Student: The geminal term of F12 theory multiplies an electron pair by a function of the distance between the electrons. Conventional doubles move two electrons from orbital to orbital. How can these be the same kind of operator? And if they are, why don't they count the same correlation twice?

Lecturer: Conventions first. Take a complete set of real orthonormal spin orbitals and a reference determinant Φ. The indices i, j, k, l run over the occupied orbitals, a, b over the virtual orbitals of a finite basis, and x over the complement, which is the rest of the complete set. The indices α, β run over the complete virtual space, meaning virtual and complement together. The projectors on the occupied, virtual and complementary spaces are O, V and X, with O + V + X = 1.

A ket |pq⟩ is a plain product, with electron 1 in p and electron 2 in q. The correlation factor f is real, spin-free and symmetric in the two electrons, and f|kl⟩ is normalisable. Ansatz 3 means the projector

Q₁₂ = (1 − O₁)(1 − O₂) − V₁V₂ = V₁X₂ + X₁V₂ + X₁X₂.  (1)

With creation operators â† and annihilation operators â, define

F̄(kl,αβ) = ⟨αβ|Q₁₂ f|kl⟩ − ⟨αβ|Q₁₂ f|lk⟩,

T₂ = (1/4) Σ t(ij,ab) â†(a) â†(b) â(j) â(i),

T₂′ = (1/8) Σ c(ij,kl) F̄(kl,αβ) â†(α) â†(β) â(j) â(i).  (2)

The sums are unrestricted, and t and c are real and antisymmetric in each index pair. I claim that T₂′ is a pure double excitation, that it commutes with T₂, and that T₂′Φ is orthogonal to T₂Φ.

Student: Why 1/8 in one operator and 1/4 in the other?

Lecturer: T₂′ sums over three pairs. Swapping i and j changes the signs of c and of the operator string. Swapping k and l changes those of c and F̄, and swapping α and β those of F̄ and the string. Each distinct term therefore occurs 2 × 2 × 2 times. T₂ sums over two pairs, so its terms occur four times.

Student: Then show me the rest with two electrons.

Lecturer: With two electrons the commutator would vanish for an empty reason, since both T₂T₂′ and T₂′T₂ would be zero. A nonzero product needs four occupied spin orbitals to empty and four others to fill. With the same spatial orbitals for both spins, the smallest case has four electrons and four spatial orbitals: two occupied, one virtual and one complementary.

So take a model of four semiconductor quantum dots A, B, C, D, in order round a rectangle, with one level each. The hopping element is −J on the bonds AB and CD and −J′ on BC and DA, with J > J′ > 0. Two electrons on the same dot repel with energy U. For numbers I use the assumed values J = 2 meV, J′ = 0.5 meV and U = 2 meV. The four levels are the complete one-electron space of this model. The eigenvectors of the hopping matrix and their energies are

φ₁ = (1, 1, 1, 1)/2,  ε₁ = −J − J′,
φ₂ = (1, 1, −1, −1)/2,  ε₂ = −J + J′,
φ₃ = (1, −1, −1, 1)/2,  ε₃ = J − J′,
φ₄ = (1, −1, 1, −1)/2,  ε₄ = J + J′.

Fill φ₁ and φ₂ with both spins to make Φ. Let the finite basis end at φ₃, so that φ₃ is the virtual orbital and φ₄ the complement.

Student: Those orbitals ignore U. I expected Hartree–Fock orbitals.

Lecturer: They are Hartree–Fock orbitals. In Φ each dot holds half an electron of each spin, so the Fock operator ĥ is the hopping matrix plus the constant U/2. The constant changes neither the orbitals nor their energy differences.

For the correlation factor take f = 1 when the two electrons are on the same dot and f = 0 otherwise. The interaction is then Uf. For spatial orbitals, ⟨pq|f|rs⟩ is the sum over the dots of the product of the four orbitals. From the sign patterns, it is 1/4 if the labels are equal in pairs or all different, and zero otherwise. Hence

f|11⟩ = f|22⟩ = (|11⟩ + |22⟩ + |33⟩ + |44⟩)/4,

f|12⟩ = f|21⟩ = (|12⟩ + |21⟩ + |34⟩ + |43⟩)/4.  (3)

Student: That is my objection. Half of those terms leave the electrons in occupied orbitals, and |33⟩ is a conventional double.

Lecturer: Now apply (1). Its first term removes every product that contains φ₁ or φ₂, and subtracting V₁V₂ removes |33⟩. What remains is

Q₁₂ f|11⟩ = Q₁₂ f|22⟩ = |44⟩/4,

Q₁₂ f|12⟩ = Q₁₂ f|21⟩ = (|34⟩ + |43⟩)/4.  (4)

Pairs of equal spin have no geminal here, because f annihilates |12⟩ − |21⟩.

Let each occupied pair use its own geminal. That is, c(ij,ij) = −c(ij,ji) equals c₁ when both electrons come from φ₁, c₂ when both come from φ₂, and c₁₂ when one comes from each. All other coefficients are zero. Write

E(pq,rs) = â†(p↑) â†(q↓) â(s↓) â(r↑).

For opposite spins the exchange part of F̄ drops out of the coefficient of this string, and the eight equal terms cancel the 1/8. So (2) becomes

T₂′ = (c₁/4) E(44,11) + (c₂/4) E(44,22) + (c₁₂/4) [E(34,12) + E(43,12) + E(34,21) + E(43,21)].  (5)

Every term empties two occupied spin orbitals and fills two unoccupied ones. There are six determinants but three coefficients, because the geminal fixes the relative weights inside the bracket. That is what "contracted" means.

The conventional operator is

T₂ = t₁ E(33,11) + t₂ E(33,22).  (6)

I give E(33,12) and E(33,21) zero amplitude, since by (3) the interaction does not connect those determinants to Φ.

Student: Both operators empty the same orbitals. Surely it matters which one goes first.

Lecturer: Multiply them. A product vanishes if it empties or fills the same spin orbital twice, whichever factor goes first. That removes the whole c₁₂ bracket, since each of its terms fills one spin orbital of φ₃ while T₂ fills both. It also removes the products proportional to t₁c₁ and t₂c₂.

Two products survive. One is W = E(33,11) E(44,22), which turns Φ into the determinant with φ₃ and φ₄ full. The other is E(33,22) E(44,11), which differs from W by an exchange of the two annihilators of each spin. The two minus signs cancel, so it equals W as well. Reversing the order of the factors takes four fermion operators past four others that anticommute with them, and the sign is (−1)¹⁶ = +1. Therefore

T₂T₂′ = T₂′T₂ = [(t₁c₂ + t₂c₁)/4] W.  (7)

The commutator vanishes although the product does not.

Student: Would that have worked without any projector?

Lecturer: Suppose we kept all the terms of (3) as operators. One of them would be E(11,11), which gives 1 when φ₁ is doubly occupied and 0 otherwise. If it acts before E(33,11), it changes nothing. If it acts afterwards, it finds φ₁ empty and gives zero. Thus

E(33,11) E(11,11) − E(11,11) E(33,11) = E(33,11).

The argument for (7) needs the creation operators to stay out of the occupied space, and the factor (1 − O₁)(1 − O₂) ensures that.

Student: And the double counting?

Lecturer: Every determinant in T₂Φ has both excited electrons in φ₃. Every determinant in T₂′Φ has at least one in φ₄. Different determinants of orthonormal orbitals are orthogonal, so

⟨T₂Φ|T₂′Φ⟩ = 0  (8)

for all values of the five coefficients.

Student: Perhaps that is just (7) in another form.

Lecturer: Test it by leaving V₁V₂ out of (1). Then |33⟩ survives in (4), and T₂′ gains the terms (c₁/4) E(33,11) + (c₂/4) E(33,22). These are still pure double excitations, so the operators still commute. But the overlap becomes

⟨T₂Φ|T₂′Φ⟩ = (t₁c₁ + t₂c₂)/4.  (9)

Commutation comes from removing the occupied orbitals, and orthogonality from removing the virtual pairs.

Student: I still want to see an energy come out right.

Lecturer: Let H be the Hamiltonian, H₀ the sum of the Fock operators of the electrons, and E₀ the eigenvalue of H₀ for Φ. For a real function Ψ orthogonal to Φ, the Hylleraas functional is

L = ⟨Ψ|H₀ − E₀|Ψ⟩ + 2⟨Ψ|H|Φ⟩.

Since J > J′, every excited determinant lies above E₀. The minimum of L over all such Ψ is then the second-order Møller–Plesset energy, and a restricted Ψ gives an upper bound to it.

Insert Ψ = (T₂ + T₂′)Φ. Each of its eight determinants has the matrix element U/4 with Φ and is an eigenfunction of H₀ − E₀. Call the eigenvalue Δ; it is the sum of the two filled orbital energies minus the sum of the two emptied ones. A determinant with amplitude τ contributes Δτ² + Uτ/2, so

L = 4J t₁² + 4(J − J′) t₂² + (U/2)(t₁ + t₂) + [(J + J′) c₁² + J c₂² + 4J c₁₂²]/4 + (U/8)(c₁ + c₂ + 4c₁₂).  (10)

The minimum lies at

t₁ = −U/(16J),  t₂ = −U/[16(J − J′)],

c₁ = −U/[4(J + J′)],  c₂ = c₁₂ = −U/(4J).

Its conventional and geminal parts are

E(conv) = −(U²/64) [1/J + 1/(J − J′)],

E(gem) = −(U²/64) [5/J + 1/(J + J′)].  (11)

With the assumed parameters, the amplitudes per determinant and the energies per line are

11 → 33, conventional: Δ = 8 meV, τ = −0.0625, energy -0.03125 meV
22 → 33, conventional: Δ = 6 meV, τ = −0.0833, energy -0.04167 meV
11 → 44, geminal: Δ = 10 meV, τ = −0.0500, energy -0.02500 meV
22 → 44, geminal: Δ = 8 meV, τ = −0.0625, energy -0.03125 meV
12 → 34, geminal, four determinants: Δ = 8 meV, τ = −0.0625, energy -0.12500 meV

The model thus has E(conv) = -0.07292 meV and E(gem) = -0.18125 meV, which add to -0.25417 meV. The coefficient of W in (7) is 0.00807. With the same coefficients, the overlap (9) would be 0.00833 in place of zero.

Student: How do I know that nothing is missing from that total?

Lecturer: Single excitations do not couple to Φ, by Brillouin's theorem, and (3) shows that our eight determinants are all the doubles that do. For an independent check, note that H₀ differs from the hopping Hamiltonian by a constant. The second-order energy is therefore the U² term of the ground-state energy. Diagonalise H among the 36 determinants with two electrons of each spin, at U/J = 0 and ±0.01, and take the U² coefficient from the second difference. Multiplied by the square of our U, it gives -0.25417 meV.

The last line of the list also shows why (1) keeps the mixed terms V₁X₂ + X₁V₂. With X₁X₂ alone we would lose that line, which is worth −U²/(16J).

Student: Then contraction costs nothing? That sounds too good.

Lecturer: It costs nothing here because f is proportional to the interaction and each geminal in (4) contains a single value of Δ. Contract further by setting c₁ = c₂ = c₁₂ = c. The geminal part of (10) becomes (6J + J′)c²/4 + 3Uc/4, with the minimum

−9U²/[16(6J + J′)] = -0.18000 meV.

This lies above E(gem) by 5U²J′²/[64J(J + J′)(6J + J′)] = 0.00125 meV. Equations (7) and (8) still hold, since they hold for any coefficients.

The hopping J′ is varied in the plot, at fixed J = 2 meV and U = 2 meV, to compare the two parts of (11) with the geminal energy for a single coefficient c. The two geminal curves meet as J′ → 0, where all the geminal determinants share Δ = 4J, and they separate only slowly as J′ grows. The conventional part falls steeply as J′ approaches J, because its smaller gap, Δ = 4(J − J′), closes.

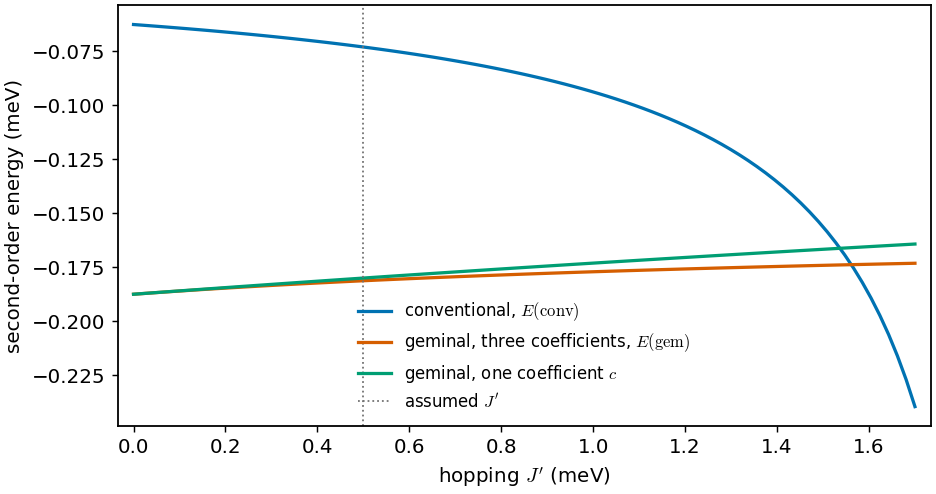

Student: Which of these results survive when the complement is infinite?

Lecturer: Go back to (2) and sum over k and l first:

τ(ij,αβ) = (1/2) Σ c(ij,kl) F̄(kl,αβ),

T₂′ = (1/4) Σ τ(ij,αβ) â†(α) â†(β) â(j) â(i).  (12)

This has the form of T₂, with the complete virtual space in place of the finite one, and it generalises (5). With n occupied spin orbitals there are at most [n(n − 1)/2]² independent coefficients c, however large the complement is.

Next, the anticommutator of â†(α) with â(i) is ⟨i|α⟩ = 0. All the elementary operators in T₂ and T₂′ therefore anticommute, and the sign count behind (7) gives T₂T₂′ = T₂′T₂. It follows that exp(T₂ + T₂′) = exp(T₂) exp(T₂′).

Finally, each term of (1) contains a factor X, and X annihilates a virtual orbital of the finite basis. So Q₁₂|ab⟩ = 0, which makes F̄(kl,ab) and τ(ij,ab) zero. The general form of (8) is

⟨T₂Φ|T₂′Φ⟩ = (1/4) Σ t(ij,ab) τ(ij,ab) = 0.

Student: And orthogonality makes the two energies add, as in (11)?

Lecturer: That step needs a further premise. The cross term in L is 2⟨T₂Φ|H₀ − E₀|T₂′Φ⟩, and orthogonality removes just the part with E₀. By the Slater–Condon rules, H₀ connects the determinant ij → ab with the determinant ij → ax through ⟨b|ĥ|x⟩. In the model this element is ⟨φ₃|ĥ|φ₄⟩ = 0, because both orbitals are eigenfunctions of ĥ, and so (10) splits into two independent parts. The pure double excitation, the commutation and the orthogonality need no such premise: they follow from (1) and (2) for any t and c.